\section*{Dykhne's formula: the assumption of an isolated zero}

\subsection*{Model and formula}

Model a transition of a Na atom as two levels without decay, in the rotating-wave approximation. The Allen--Eberly sweep has Rabi frequency $\Omega_0\,\mathrm{sech}(t/T)$ and detuning $B\tanh(t/T)$ for all real $t$. Put $s=t/T$, $\epsilon=1/(BT)$, $r=\Omega_0/B$, and measure energy in units of $\hbar B$. With primes for $d/ds$,
\begin{equation}
i\epsilon\psi'=h\psi,\qquad
h=\frac12\begin{pmatrix}\tanh s& r\,\mathrm{sech}\,s\\ r\,\mathrm{sech}\,s&-\tanh s\end{pmatrix}.
\end{equation}
Take $0<r<1$ and $k=\sqrt{1-r^2}$. The gap and its integral are
\begin{equation}
g=E_2-E_1=\sqrt{1-k^2\,\mathrm{sech}^2 s},\qquad w(s)=\int_0^s g\,ds .
\end{equation}
The atom starts in the lower adiabatic state; $P$ is the probability that it ends in the upper one.

Dykhne's theorem takes $h$ real symmetric and gapped on the real axis, analytic in a strip, and integrably close to its limits at both ends. Let $g^2$ have a simple zero $s_c$ above the axis. Let the Stokes line $\mathrm{Im}\,w=\mathrm{Im}\,w(s_c)$ run from $s_c$ to $\mathrm{Re}\,s=\pm\infty$, with no other zero or singularity on it or between it and the axis. Then, as $\epsilon\to0$ at fixed $h$,
\begin{equation}
P=P_D\,[1+O(\epsilon)],\qquad P_D=e^{-2\,\mathrm{Im}\,w(s_c)/\epsilon}.
\end{equation}

Here $s_c=i\arccos k$. Above it lie a pole of $h$ at $i\pi/2$ and a second zero $s_2=i\pi-s_c$. With $u=\sinh s$,
\begin{equation}
w=\mathrm{arsinh}\frac ur-k\,\mathrm{artanh}\frac{ku}{\sqrt{u^2+r^2}} .
\end{equation}
Letting $u\to ir$ gives
\begin{equation}
w_c=w(s_c)=\frac{i\pi}{2}(1-k),\qquad P_D=e^{-\pi(1-k)/\epsilon}.
\end{equation}

The Stokes-line condition holds. On $\mathrm{Im}\,s=\pi/2$ the gap is real and tends to 1 at both ends, so $\mathrm{Im}\,w=\pi/2$ there. Off the imaginary axis $\mathrm{Re}\,g>0$. Hence on each vertical line $\mathrm{Re}\,s\neq0$, $\mathrm{Im}\,w$ rises monotonically from $0$ to $\pi/2$ and crosses the level of $s_c$ once. Schwarz reflection in $\mathrm{Im}\,s=\pi/2$ gives $\mathrm{Im}\,w(s_2)=\pi(1+k)/2$.

\subsection*{Where isolation enters}

Define $\vartheta$ by $\cot\vartheta=\sinh s/r$, with $0<\vartheta<\pi$ for real $s$. The eigenvectors are $\chi_1=(-\sin\frac\vartheta2,\cos\frac\vartheta2)$ and $\chi_2=(\cos\frac\vartheta2,\sin\frac\vartheta2)$. Inserting $\psi=a_1e^{iw/2\epsilon}\chi_1+a_2e^{-iw/2\epsilon}\chi_2$ gives
\begin{equation}
a_1'=-\frac{\vartheta'}{2}e^{-iw/\epsilon}a_2,\qquad
a_2'=\frac{\vartheta'}{2}e^{iw/\epsilon}a_1,\qquad
\vartheta'=-\frac{r\cosh s}{r^2+\sinh^2s}.
\end{equation}
Along the Stokes line the exponentials oscillate at constant modulus, so for $\epsilon\to0$ the transition comes from the neighbourhood of $s_c$. There
\begin{equation}\label{local}
g^2\simeq\frac{2ir}{k}(s-s_c),\qquad \frac{\vartheta'}{2}\simeq\frac{i}{4(s-s_c)} .
\end{equation}
With $\zeta=(w-w_c)/\epsilon$ and $b=a_2e^{-iw_c/\epsilon}$,
\begin{equation}
\frac{da_1}{d\zeta}=-\frac{i}{6\zeta}e^{-i\zeta}b,\qquad
\frac{db}{d\zeta}=\frac{i}{6\zeta}e^{i\zeta}a_1 .
\end{equation}
No parameter remains. The prefactor therefore equals that of the Landau--Zener model, which is 1.

This step assumes that the zero is isolated: \eqref{local} must hold beyond $|\zeta|=1$, which lies at a distance $\ell=(9k\epsilon^2/8r)^{1/3}$ from $s_c$. The pole is at a distance $\delta=\arcsin k$, and for small $k$
\begin{equation}
\frac{\ell}{\delta}\simeq\left(\frac98\right)^{1/3}\left(\frac{\epsilon}{k}\right)^{2/3}.
\end{equation}
Isolation thus requires $k\gg\epsilon$. At fixed $\epsilon$ it is lost as $\Omega_0\to B$, although the Stokes-line condition still holds.

\subsection*{Dropping the assumption}

Keep the pole by solving the full equation. Write $\psi_1=A\,(\cosh s)^{-i/2\epsilon}$ and eliminate $\psi_2$:
\begin{equation}
A''+\left(1-\frac i\epsilon\right)\tanh s\,A'+\frac{r^2}{4\epsilon^2}\,\mathrm{sech}^2s\,A=0 .
\end{equation}
With $z=(1+\tanh s)/2$ this is the hypergeometric equation
\begin{equation}
z(1-z)A_{zz}+[\gamma-(\alpha+\beta+1)z]A_z-\alpha\beta A=0,
\end{equation}
\begin{equation}
\alpha=\frac{i(1+k)}{2\epsilon},\qquad \beta=\frac{i(1-k)}{2\epsilon},\qquad \gamma=\frac12+\frac{i}{2\epsilon}.
\end{equation}
The state $(1,0)$ is the lower one at $s=-\infty$ and the upper one at $s=+\infty$. The initial condition $\psi_2\to0$ selects $A={}_2F_1(\alpha,\beta;\gamma;z)$, and $P=|A(z=1)|^2$. Since $\mathrm{Re}(\gamma-\alpha-\beta)=1/2>0$, Gauss's summation theorem applies. With $|\Gamma(\frac12+iy)|^2=\pi/\cosh\pi y$,
\begin{equation}\label{gauss}
A(1)=\frac{\Gamma(\gamma)\Gamma(\gamma-\alpha-\beta)}{\Gamma(\gamma-\alpha)\Gamma(\gamma-\beta)}
=\frac{\cosh(\pi k/2\epsilon)}{\cosh(\pi/2\epsilon)} .
\end{equation}
Put $q=e^{-\pi k/\epsilon}$ and $p=e^{-\pi/\epsilon}$, so that $p<q<1$. Then
\begin{equation}\label{ratio}
\frac{P}{P_D}=\left(\frac{1+q}{1+p}\right)^2=1+2q+\rho,\qquad -8p<\rho<q^2 .
\end{equation}
The bounds follow from $0<1-(1+p)^{-2}<2p$ and $(1+q)^2<4$.

The first correction is $2q=2e^{-\pi k/\epsilon}$. At fixed $k$ it vanishes faster than any power of $\epsilon$. At fixed $\epsilon$ and $k\to0$, the prefactor tends to $4/(1+p)^2$ instead of 1.

To identify the correction, rewrite \eqref{gauss} as
\begin{equation}
A(1)=\frac{e^{-\pi(1-k)/2\epsilon}+e^{-\pi(1+k)/2\epsilon}}{1+p}.
\end{equation}
The exponents are $-\mathrm{Im}\,w/\epsilon$ at $s_c$ and $s_2$: the term $2q$ is the cross term of the two zeros.

The solution also holds for $r>1$, with $k=i\kappa$ and $\kappa=\sqrt{r^2-1}$. The zeros $\pm\mathrm{arsinh}\,\kappa+i\pi/2$ then share a level line. Their amplitudes have equal modulus and interfere:
\begin{equation}
P=\frac{4p}{(1+p)^2}\cos^2\frac{\pi\kappa}{2\epsilon}.
\end{equation}

\subsection*{Size for the Na model}

Assume $T=100$ ns and $B/2\pi=10$ MHz, so that $\epsilon=0.159$ and $p=2.68 \times 10^{-9}$. For four assumed peak Rabi frequencies the model gives:

\begin{center}
\begin{tabular}{cccccc}
$\Omega_0/2\pi$ (MHz) & $\ell/\delta$ & $P_D$ & $P$ & $P/P_D-1$ & $2q$\\ \hline
$8$ & $0.43$ & $3.72 \times 10^{-4}$ & $3.72 \times 10^{-4}$ & $1.44 \times 10^{-5}$ & $1.44 \times 10^{-5}$\\
$9.5$ & $0.66$ & $1.27 \times 10^{-6}$ & $1.28 \times 10^{-6}$ & $0.00421$ & $0.00421$\\
$9.9$ & $1.1$ & $4.33 \times 10^{-8}$ & $4.88 \times 10^{-8}$ & $0.127$ & $0.124$\\
$9.99$ & $2.4$ & $6.47 \times 10^{-9}$ & $1.29 \times 10^{-8}$ & $0.999$ & $0.827$
\end{tabular}
\end{center}

By \eqref{ratio}, the excess $P/P_D-1$ grows monotonically with $r$ for $r<1$. It reaches a value $\eta$ at
\begin{equation}
k_\eta=-\frac{\epsilon}{\pi}\ln\left[(1+p)\sqrt{1+\eta}-1\right].
\end{equation}
For $\eta=0.1$ this is $k_\eta=0.153$, or $\Omega_0/2\pi=9.88$ MHz. In the limit $\Omega_0\to B$, $P=1.07 \times 10^{-8}$ against $P_D=2.68 \times 10^{-9}$: Dykhne's value is too small by a factor close to 4.

As $k$ decreases, the exact ratio $P/P_D$ of \eqref{ratio} rises from 1 to nearly 4, as plotted for $T=100$, $300$ and $1000$ ns at fixed $B/2\pi=10$ MHz. Each curve departs from Dykhne's formula where $k$ becomes comparable to $\epsilon=1/(BT)$ and the zero ceases to be isolated. A slower sweep moves this crossover to smaller $k$ but does not remove it.

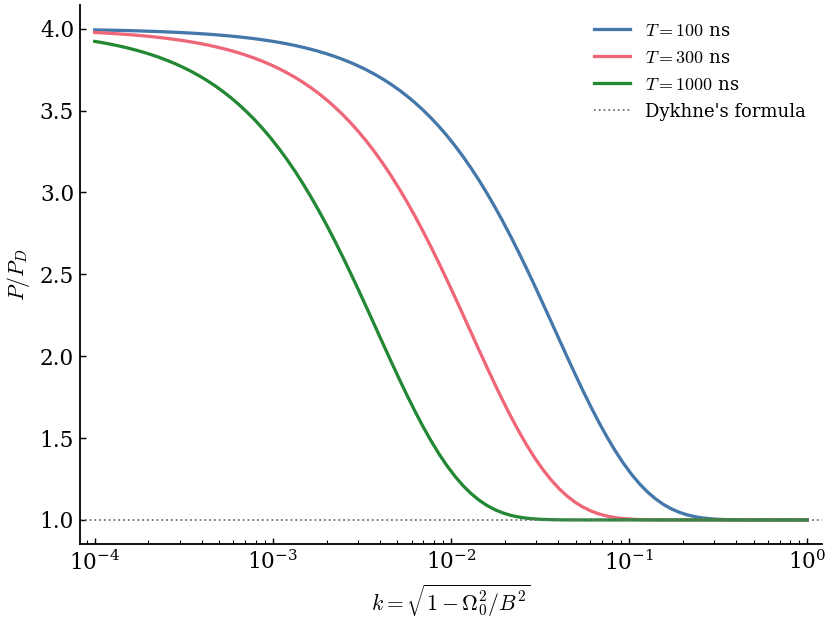

